Raman backscattering from a (001) surface: two atoms and four bonds

1. The question and the premises

A Ge film lies epitaxially on Si with its surface normal along [001]. Light enters along the normal, and the light scattered straight back passes through an analyser. We want to know which lattice vibrations appear in it and how their strength changes as the polarisation is turned. At each line marked "Predict", settle on an answer before you read on.

The axes x, y, z lie along [100], [010], [001], and the indices i, j, k run over them. The incident light and the analyser have real unit polarisation vectors e and s. There are four premises.

(a) The scattering is Stokes scattering of first order in the atomic displacements.
(b) The wavelength of the light is taken as long compared with a bond. Neighbouring cells then move alike, and the phonon wave vector q enters through its direction alone.
(c) Each cell is a cell of the bulk crystal and has a polarisability tensor α, written as a volume (the SI polarisability divided by 4πε₀). The part of α that a vibration modulates radiates the Raman light.
(d) Both beams are plane waves travelling along the surface normal.

Let u be the displacement of one sublattice relative to the other. The Raman tensor for motion along axis k is the matrix R_k = ∂α/∂u_k at u = 0. The incident field induces a dipole along αe, and the analyser selects the component s·αe. The modulated part of this component is v·u, where

v_k = s·R_k e.   (1)

Independent modes add in intensity. For three modes along x, y and z with a common frequency and mass,

I = C (v_x² + v_y² + v_z²).   (2)

The constant C collects the incident power, the scattering volume, the vibration amplitude and the transmission of the surface. The vector v holds the whole selection rule: its length fixes the intensity, and its direction is that of the displacement which scatters.

2. The smallest lattice that will serve

With one atom per cell, moving all cells alike merely translates the crystal. An optical vibration needs at least two atoms, A and B. In the diamond structure they are of one element, and in the zincblende structure of two.

Each A atom has four B neighbours at a distance ℓ, in the directions

n₁ = (1, 1, 1)/√3,
n₂ = (1, −1, −1)/√3,
n₃ = (−1, 1, −1)/√3,
n₄ = (−1, −1, 1)/√3.

Every bond has one A end, so these four bonds count each bond of the crystal once. Our model is this cell, with u = u_B − u_A. Until section 7 it is unstrained.

Predict: which of the sums Σ n_i, Σ n_i n_j and Σ n_i n_j n_k, taken over the four bonds, can differ from zero? Look at the product of the three signs in each vector.

Each component is positive twice and negative twice, so the first sum vanishes. The product of the three signs is +1 for every bond. The product of two different signs therefore equals the third sign and sums to zero, while each square is 1/3. In the triple sum a repeated index gives a factor 1/3 times the first sum, which is zero, and three different indices give 1/(3√3) from each bond. Hence

Σ n_i = 0,   Σ n_i n_j = (4/3) δ_ij,   Σ n_i n_j n_k = [4/(3√3)] S_ijk.   (3)

Here δ_ij is the Kronecker symbol, and S_ijk is 1 when i, j, k are all different and 0 otherwise. The second sum will give the frequency and the third the Raman tensors.

3. The three vibrations

Give each bond a central spring of stiffness f and rest length ℓ. To first order a displacement u lengthens a bond by n·u, so the energy of the cell is (f/2) Σ (n·u)².

Predict: is it harder to push B along a bond, or along a cube axis?

By the second sum in (3) the energy is (1/2)(4f/3) u·u, which is the same in every direction. With the reduced mass μ = M_A M_B/(M_A + M_B), the motion obeys μ d²u/dt² = −(4f/3) u. There are three modes of one frequency,

ω₀² = 4f/(3μ),   (4)

and we may take them along x, y and z. For equal masses M this becomes ω₀² = 8f/(3M).

For Ge take M = 72.63 amu and the compiled optical phonon wavenumber ν₀ = 300.9 cm⁻¹ (Ioffe Institute, 300 K). Then ω₀ = 2πcν₀ = 5.67 × 10¹³ s⁻¹, with c the speed of light, and the model reproduces this frequency with f = 145 N/m.

4. The Raman tensors

Let a bond of length r have polarisability β(r) across its axis and β(r) + γ(r) along it, and let the four bonds add:

α_ij = Σ [β(r) δ_ij + γ(r) n_i n_j].   (5)

At rest, (3) gives α_ij = (4β + 4γ/3) δ_ij. The unperturbed crystal is optically isotropic, so light keeps its polarisation on the way in and out, and C does not depend on that polarisation.

A displacement does two things to a bond. It changes the length by n·u, and it turns the direction by [u − (n·u)n]/ℓ. With primes for derivatives with respect to r, and all functions taken at r = ℓ, the contribution of one bond changes by

β′ (n·u) δ_ij + (γ′ − 2γ/ℓ)(n·u) n_i n_j + (γ/ℓ)(u_i n_j + n_i u_j).   (6)

Predict: which of these three terms survives the sum over the bonds? Count the factors of n.

The first and third terms contain one factor of n and sum to zero. The second contains three, so that

δα_ij = d Σ_k S_ijk u_k,   with   d = [4/(3√3)] (γ′ − 2γ/ℓ).   (7)

Written row by row, the three Raman tensors are

R_x = d [(0, 0, 0), (0, 0, 1), (0, 1, 0)],
R_y = d [(0, 0, 1), (0, 0, 0), (1, 0, 0)],
R_z = d [(0, 1, 0), (1, 0, 0), (0, 0, 0)].   (8)

Motion along one cube axis couples the other two, and a single number d sets the strength of all three modes.

To see where the xy element comes from, move B by a finite distance u along z. Bonds 1 and 4, whose projections on the surface lie along [110], take the length r₊. Bonds 2 and 3, whose projections lie along the other diagonal, take the length r₋. These lengths obey

r±² = ℓ² ± 2ℓu/√3 + u².

The product of the x and y components of the bond vector stays at +ℓ²/3 for the first pair and −ℓ²/3 for the second. Equation (5) then gives, without any expansion,

α_xy = (2ℓ²/3) [γ(r₊)/r₊² − γ(r₋)/r₋²].   (9)

The two pairs cancel at rest, and the vibration upsets the balance. The slope of (9) at u = 0 is the d of (7).

For numbers, take an assumed bond length ℓ = 2.5 Å and an assumed law γ(r) = γ₀(r/ℓ)^N with an assumed exponent N = 6 and an assumed γ₀ = 5 Å³. Stretching, the γ′ term, contributes 9.24 Å² to d. Turning, the −2γ/ℓ term, contributes −3.08 Å². The model's Raman element is their sum, d = 6.16 Å².

For this law and exponent, (9) reduces to α_xy = du(1 + u²/ℓ²). At u = 0.05 Å it gives 0.30804 Å³, against 0.30792 Å³ from the linear term that premise (a) keeps.

5. Backscattering from (001)

Inserting (8) into (1) gives

v = d (s_y e_z + s_z e_y,  s_z e_x + s_x e_z,  s_x e_y + s_y e_x).   (10)

Predict: both beams travel along z. Which components of v remain?

Light in the isotropic crystal is transverse, so e_z = s_z = 0. Every term in v_x and v_y contains one of these two components. Thus v_x = v_y = 0 for any setting of polariser and analyser, and only the z mode scatters.

The phonon takes up the difference between the incident and scattered wave vectors. These point in opposite directions along z, so q lies along z. The z mode moves the atoms parallel to q and is the longitudinal optical (LO) phonon. The x and y modes are the transverse optical (TO) phonons, and they are absent from the spectrum.

Now measure the incident polarisation angle t and the analyser angle φ from [100] towards [010], both in the fixed frame of the crystal:

e = (cos t, sin t, 0),   s = (cos φ, sin φ, 0).

Predict: if the incident light is polarised along [100], how is the Raman light polarised? What if it is polarised along [110]?

The tensor R_z exchanges the x and y components:

R_z e = d (sin t, cos t, 0).

The scattered light is linearly polarised at the angle π/2 − t, the mirror image of e in the [110] direction. Light polarised along [100] returns along [010], and light polarised along [110] returns along [110]. The amplitude behind the analyser is

v_z = d (cos φ sin t + sin φ cos t) = d sin(t + φ).   (11)

For a parallel analyser put φ = t, and for a crossed one put φ = t + π/2. Equation (2) gives the result:

I∥ = C d² sin²(2t),   I⊥ = C d² cos²(2t).   (12)

With the model's parameters d² = 37.9 Å⁴. The table lists the angles in degrees and the intensities in units of Cd².

t      scattered polarisation      I∥      I⊥
0      90.0      0      1.000
15      75.0      0.250      0.750
22.5      67.5      0.500      0.500
30      60.0      0.750      0.250
45      45.0      1.000      0

Predict: you turn the wafer once about its normal with polariser and analyser parallel. How many maxima do you pass? What happens if you remove the analyser?

There are four maxima, one each time the polarisation lies along a diagonal of the cube face. Without the analyser the two intensities add to I∥ + I⊥ = Cd², which does not depend on t. Turning the wafer moves intensity from one channel to the other and leaves the total fixed.

The parallel intensity peaks at t = 45°, along [110], exactly where the crossed intensity vanishes. The plot shows the two intensities of (12) and their constant sum, in units of Cd², as the polarisation turns from [100] to [010]. The pattern repeats in each further quarter turn of the wafer.

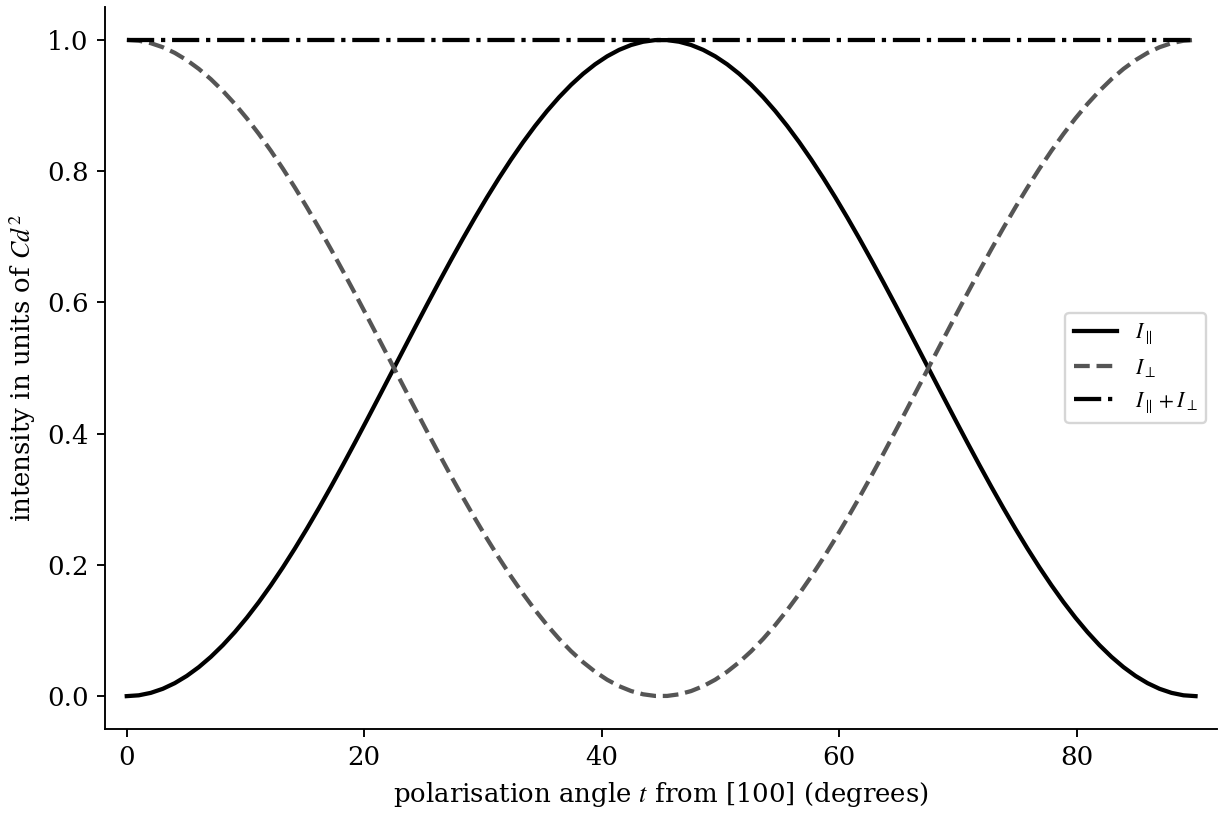

6. The general statement

The model used central springs and additive bonds. Now drop both, keep premises (a) to (d), and let T_ijk = ∂α_ij/∂u_k be any third-rank tensor that has the symmetry of the crystal.

The following operations about an A atom map each sublattice onto itself, in diamond and in zincblende alike: the half turns about x, y and z, the threefold rotation about [111], and the mirror that exchanges x and y. Each must leave T unchanged.

Predict: how many independent components are left? Begin with the half turns.

A half turn about z reverses x and y, so a component survives it only if the number of its x and y indices together is even. The other two half turns impose the same condition on the other two pairs of axes. The numbers of x, y and z indices must then be all even or all odd. They add up to three, so each is one, and six components remain.

The threefold rotation permutes x, y, z cyclically and joins these six into two sets of three equal components. The mirror makes the two sets equal. Therefore

T_ijk = d S_ijk,   (13)

which is the form (7) found for the four bonds. Equations (8) and (10) to (12) follow from this form, so under the four premises they hold for every diamond or zincblende crystal. The argument did not require d to be real or independent of the frequency of the light. For complex d, read |d|² in place of d².

The model thus has the full tensor structure of the general case, and it adds a formula for d. Symmetry permits a nonzero d without demanding one: for γ proportional to r², equation (7) gives d = 0 although the symmetry is unchanged.

Predict: in zincblende the atoms A and B can carry opposite effective charges. Does the electric field of the vibration alter the angular law?

In the electrostatic limit a transverse mode carries no macroscopic field, while the longitudinal mode carries a field E_z = κu_z with some constant κ. The derivative ∂α_ij/∂E_k is again a third-rank tensor of the crystal, so by the same argument it equals ηS_ijk with a single coefficient η. The element of R_z becomes d_LO = d + ηκ, and (12) holds with d_LO in place of d. The field changes the strength and leaves the angular law as it was.

In diamond, inversion through the midpoint of a bond exchanges the sublattices and reverses each displacement, so it leaves u unchanged. It reverses a dipole moment. No dipole proportional to u can then exist, and d_LO = d.

7. The Ge film on its substrate

Take the film to be free of strain at a high temperature and then cooled to room temperature through an assumed interval of 600 K. Let it be bound without slip to a substrate thick enough to set its in-plane size. Hold the linear expansion coefficients constant at their compiled values, 5.7 ppm/K for Ge and 2.6 ppm/K for Si (Kaye and Laby, 293 K).

Free Ge would then shrink more than Si, so the film is stretched in the plane. Its strain is the difference of the coefficients times the interval: ε_x = ε_y = 0.186 %.

The free surface requires the normal stress C₁₁ε_z + 2C₁₂ε_x to vanish. The compiled elastic constants of Ge, C₁₁ = 129 GPa and C₁₂ = 48 GPa (Råsander 2015), give ε_z = −2(C₁₂/C₁₁)ε_x = −0.138 %. We impose this strain on the four bonds.

Predict: do the bonds still have equal lengths? Do the three modes still have equal frequencies?

The bond directions become (±a, ±a, ±b), with the same sign patterns as before and 2a² + b² = 1. All four bonds have one length r. To first order in the strain, with the mean strain ε_m = (2ε_x + ε_z)/3,

r = ℓ(1 + ε_m),
a² = (1 + 2ε_x − 2ε_m)/3,
b² = (1 + 2ε_z − 2ε_m)/3.

The bonds carry equal tensions and their directions still sum to zero, so u = 0 remains an equilibrium.

To let the stiffness depend on length, give each bond an energy V(r) with V′(ℓ) = 0, V″(ℓ) = f and V‴(ℓ) = gf/ℓ, where g = −8 is an assumed parameter. At the strained length, V″ = f(1 + gε_m) and V′/r = fε_m to first order. Differentiating the energy twice with respect to u gives the force constants

Φ_ij = Σ [V″ n_i n_j + (V′/r)(δ_ij − n_i n_j)].

The off-diagonal sums vanish by the sign patterns, so the modes still lie along x, y and z. Inserting a² and b² gives

Φ_xx = Φ_yy = (4f/3)(1 + gε_m + 2ε_x),
Φ_zz = (4f/3)(1 + gε_m + 2ε_z).

A frequency varies as the square root of its force constant, so the wavenumbers shift by

Δν_x = Δν_y = ν₀(gε_m/2 + ε_x),
Δν_z = ν₀(gε_m/2 + ε_z).   (14)

The model's shifts are −0.377 cm⁻¹ for the x, y pair and −1.35 cm⁻¹ for the z mode. The z mode lies below the pair by ν₀(ε_x − ε_z) = 0.976 cm⁻¹, a splitting that is independent of g.

Predict: the model film now has two optical frequencies. How many lines does it show in backscattering, and can turning the polariser bring out a second one?

The third sum in (3) becomes Σ n_i n_j n_k = 4a²b S_ijk. Expression (6) holds for a bond of any direction and length, with r in place of ℓ. The tensors therefore keep the form (8), with

d_film = 4a²b (γ′ − 2γ/r),   (15)

where γ and γ′ are taken at the strained length. For our parameters d_film/d = 1.0039.

The static polarisability is still isotropic in the xy plane, so light along z stays transverse and keeps its polarisation. Again v_x = v_y = 0. The model film shows one line, shifted by Δν_z, whose intensity follows (12) and whose position does not depend on t. No setting of the polariser reveals the x, y pair.

Compare this with symmetry once more. The strain removes the threefold rotation and keeps the half turns and the mirror. For a symmetric α two independent elements remain: T_xyz = T_yxz for the z mode, and T_yzx = T_zyx = T_xzy = T_zxy for the pair. Their equality in (15) is a property of the additive bonds. Backscattering involves the first element alone, so the angular law (12) holds for the strained film with or without the bond model.

If the cube axes of the substrate are parallel to those of the film, the first-order Raman light that returns from the Si obeys the same law, at the optical phonon wavenumber of Si. The film line and the substrate line then vanish at the same angles, so rotating the wafer cannot suppress one and keep the other.

8. Two checks on your understanding

Predict: a reading on the film gives I∥/I⊥ = 0.25, with equal detection efficiency in the two channels. What does it say about the direction of [100]?

By (12) the ratio is tan²(2t), in which both C and d cancel. The solution between 0 and π/4 is t = 13.3°. The angle −t gives the same ratio, as does either angle increased by a multiple of π/2. The reading fixes the angle between the polarisation and the nearest in-plane cube axis, and leaves its sign open.

Predict: an unstrained diamond-structure crystal is examined in backscattering from a (110) face. Is it again the LO phonon that appears?

Now q lies along [110], and the polarisations are combinations of p = (1, −1, 0)/√2 and w = (0, 0, 1). Equation (10) gives three cases:

e = s = p:   v = (0, 0, −d),
e = p and s = w, or the reverse:   v = d(−1, 1, 0)/√2,
e = s = w:   v = 0.

Each of these vectors is perpendicular to [110]. Since v is linear in e and in s, the same is true for every combination of p and w. The tensors that select the LO phonon at a (001) face therefore select the TO phonons at a (110) face and give the LO phonon zero intensity.